**Energy flux to an RF-biased wafer**

**Statement.** A wafer faces a plasma of singly charged positive ions and electrons. Averaged over an RF period, the heat delivered per unit area and time is

q = Γᵢ [eŪ + ½kTₑ + 2kTₑ + E_iz] + ½ γ Γₐ E_diss, with Γᵢ = nₛu_B and u_B = √(kTₑ/mᵢ).

**Symbols.** U(t) is the potential of a fixed entry plane at the plasma edge minus that of the wafer surface, and Ū is its mean over a period. The elementary charge is e > 0. nₛ is the plasma density at the entry plane, Tₑ the electron temperature and mᵢ the ion mass. E_iz is the ionisation energy of the parent molecule, and E_diss is the energy needed to split a molecule into two atoms. Γₐ is the flux of atoms arriving at the wafer, and γ is the probability that an arriving atom leaves bound in a molecule.

**Premises.**
- Ions enter at speed u_B with constant flux Γᵢ and cross the sheath without collisions. Their transit time is either very short or very long compared with the RF period.
- The sheath field points towards the wafer at all times.
- Electrons cross in a time very short compared with the period. Those entering the sheath have the inward half of a Maxwellian distribution of density nₛ and temperature Tₑ.
- The net charge reaching the wafer in a period is zero.
- Every arriving ion and electron is absorbed. The ion leaves as a molecule in its ground state, and no emitted electron or photon carries energy away.
- The energy of atom recombination stays in the wafer. The thermal energy that neutral particles bring and remove is not counted in q.

**Problem 1. Ion energy**

Find the mean kinetic energy of an ion at the wafer for very short and for very long transit.

**Solution.** In both limits it is ½kTₑ + eŪ.

The entry energy is ½mᵢu_B² = ½kTₑ.

*Short transit.* The field is frozen while an ion crosses, so an ion arriving at time t has gained eU(t). The arrival rate is constant, so equal time intervals carry equal weight, and the mean gain is eŪ.

*Long transit.* Let E(x,t) be the field at distance x from the entry plane, smooth in x, and Ē(x) its mean over a period τ. During one period the ion's speed v and the field at its position change through its motion by amounts of order τ. The work done in that period is therefore

e ∫ E v dt = e Ē(x) v τ + O(τ²) = e Ē(x) Δx + O(τ²).

The number of periods in a transit grows as 1/τ, so the summed error is of order τ and vanishes in the limit. What remains is e ∫ Ē dx = eŪ, the same for every ion.

**Problem 2. Electron flux and energy**

At a moment when the sheath voltage is U ≥ 0, find the electron flux to the wafer and the mean kinetic energy of the arriving electrons.

**Solution.** Γₑ = nₛ √(kTₑ/(2πmₑ)) exp(−eU/kTₑ), and the mean energy is 2kTₑ for every U.

Let v be the velocity component towards the wafer. An electron arrives if ½mₑv² ≥ eU, and it then retains the normal energy w = ½mₑv² − eU. With v dv = dw/mₑ,

Γₑ = nₛ √(mₑ/(2πkTₑ)) ∫₀^∞ exp[−(w + eU)/kTₑ] dw/mₑ,

which gives the stated flux. The voltage enters as a common factor, so w is distributed among the arrivals as exp(−w/kTₑ)/kTₑ, with mean kTₑ. The two transverse components are unaffected by the sheath and carry ½kTₑ each. The sum is 2kTₑ.

**Problem 3. Mean voltage from zero net current**

The sheath voltage is U(t) = Ū + U₁ sin ωt. Find Ū.

**Solution.** With I₀ the modified Bessel function of order zero,

eŪ/kTₑ = ½ ln[mᵢ/(2πmₑ)] + ln I₀(eU₁/kTₑ).

The displacement current averages to zero over a period, so the mean electron flux must equal Γᵢ. The average of exp(−a sin ωt) over a period is I₀(a). Problem 2 then gives

nₛ √(kTₑ/(2πmₑ)) exp(−eŪ/kTₑ) I₀(eU₁/kTₑ) = nₛ √(kTₑ/mᵢ).

Dividing by nₛ√(kTₑ) and taking the logarithm gives the result. It requires U(t) ≥ 0 throughout, that is Ū ≥ U₁.

**Problem 4. Heat per ion-electron pair**

Find the period-averaged heat flux brought by the charged particles.

**Solution.** q_pair = Γᵢ [eŪ + ½kTₑ + 2kTₑ + E_iz].

By Problem 1 the ions bring the kinetic energy flux Γᵢ(eŪ + ½kTₑ). By Problem 2 each electron brings 2kTₑ on average, whatever the phase at which it arrives. The mean electron flux is Γᵢ, so the electrons bring 2kTₑΓᵢ.

Neutralisation adds potential energy. Let W be the energy released when an electron at rest outside enters the solid. An ion neutralised by an electron from the solid releases E_iz − W, because that electron must first be removed. Each arriving electron releases W. Equal mean fluxes make W cancel, leaving E_iz per pair.

**Problem 5. Heat from atom recombination**

Atoms of mass mₐ enter with the inward half of a Maxwellian distribution of density nₐ and temperature T_g. Find the heat flux from their recombination at the wafer.

**Solution.** q_atom = ½ γ Γₐ E_diss, with Γₐ = nₐ √(kT_g/(2πmₐ)).

The flux follows from the integral in Problem 2 with U = 0 and the atomic values of density, mass and temperature. Of the arriving atoms, γΓₐ per unit area and time leave in molecules. Each molecule takes two atoms, so ½γΓₐ molecules form, and each releases E_diss. Adding q_atom to q_pair proves the opening statement.

**Problem 6. GaN on sapphire with 100 V bias**

A GaN film on a sapphire wafer faces the plasma of a model diatomic gas. The bias is specified as a sinusoidal sheath voltage of amplitude U₁ = 100 V. Find q and the steady temperature of the GaN surface.

*Plasma data.* The molecular ion has mass 28 amu and the atom 14 amu. The following are assumed:
- kTₑ = 3 eV and nₛ = 10¹⁰ cm⁻³
- E_iz = 15 eV and E_diss = 10 eV
- nₐ = 10¹³ cm⁻³, T_g = 500 K and γ = 0.05

*Wafer data.* The assumed thicknesses are 4000 nm of GaN and 0.43 mm of sapphire. The back face is joined to a chuck at an assumed 300 K through an assumed contact conductance h = 200 W/(m² K). The compiled lattice thermal conductivities at 300 K are 210 W/(m K) for GaN and 30 W/(m K) for Al₂O₃ (both listed by Toher 2017).

**Solution.** q = 746 W/m², and the GaN surface is at 303.7 K.

*Voltage.* The sapphire is taken to pass no direct current, and no conductor touches the GaN. In a periodic steady state the surface charge repeats each period, so the net charge arriving per period is zero and Problem 3 applies. It gives Ū = 105.5 V. This exceeds U₁, so the sheath retards electrons at every phase. The bias frequency is taken to be high enough for the long-transit limit of Problem 1.

*Fluxes.* The Bohm speed is u_B = 3220 m/s, and the ion flux is Γᵢ = 3.22 × 10¹⁹ m⁻² s⁻¹. The atom flux is Γₐ = 2.17 × 10²¹ m⁻² s⁻¹.

*Heat flux.* The contributions are:
- ion kinetic energy, Γᵢ(eŪ + ½kTₑ): 551 W/m²
- electron kinetic energy, 2kTₑΓᵢ: 30.9 W/m²
- neutralisation, ΓᵢE_iz: 77.3 W/m²
- atom recombination, ½γΓₐE_diss: 87.1 W/m²

Their sum is the stated q. The term ΓᵢeŪ alone supplies more than half of it.

The heat flux q rises with the bias amplitude U₁ solely through the ion kinetic energy, which overtakes the constant sum of the other three contributions well below U₁ = 100 V. The curves show q and these two parts of it for kTₑ = 3 eV and nₛ = 10¹⁰ cm⁻³, with the other plasma data also held at the values listed above.

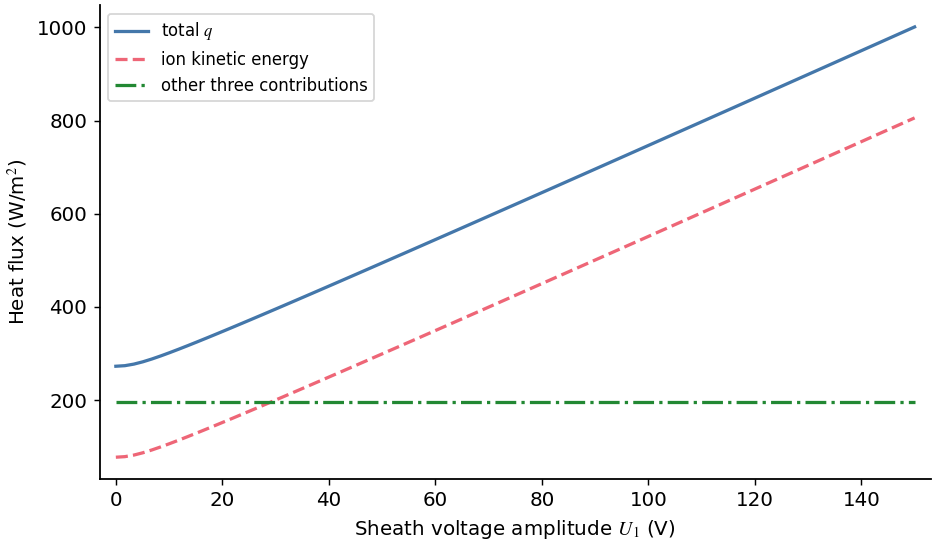

*Temperature.* Let all the heat enter at the GaN surface and flow straight through to the chuck, with no thermal resistance between GaN and sapphire and no RF loss in the wafer. The compiled conductivities are used for this direction. In steady state the same q crosses each layer, so the temperature drops add:

ΔT = q (d_GaN/κ_GaN + d_sapphire/κ_sapphire + 1/h).

The two solid layers together account for 10.7 mK and the back contact for 3.73 K. In this model the contact therefore determines most of the surface temperature rise. With h and the wafer data fixed, the rise is proportional to q.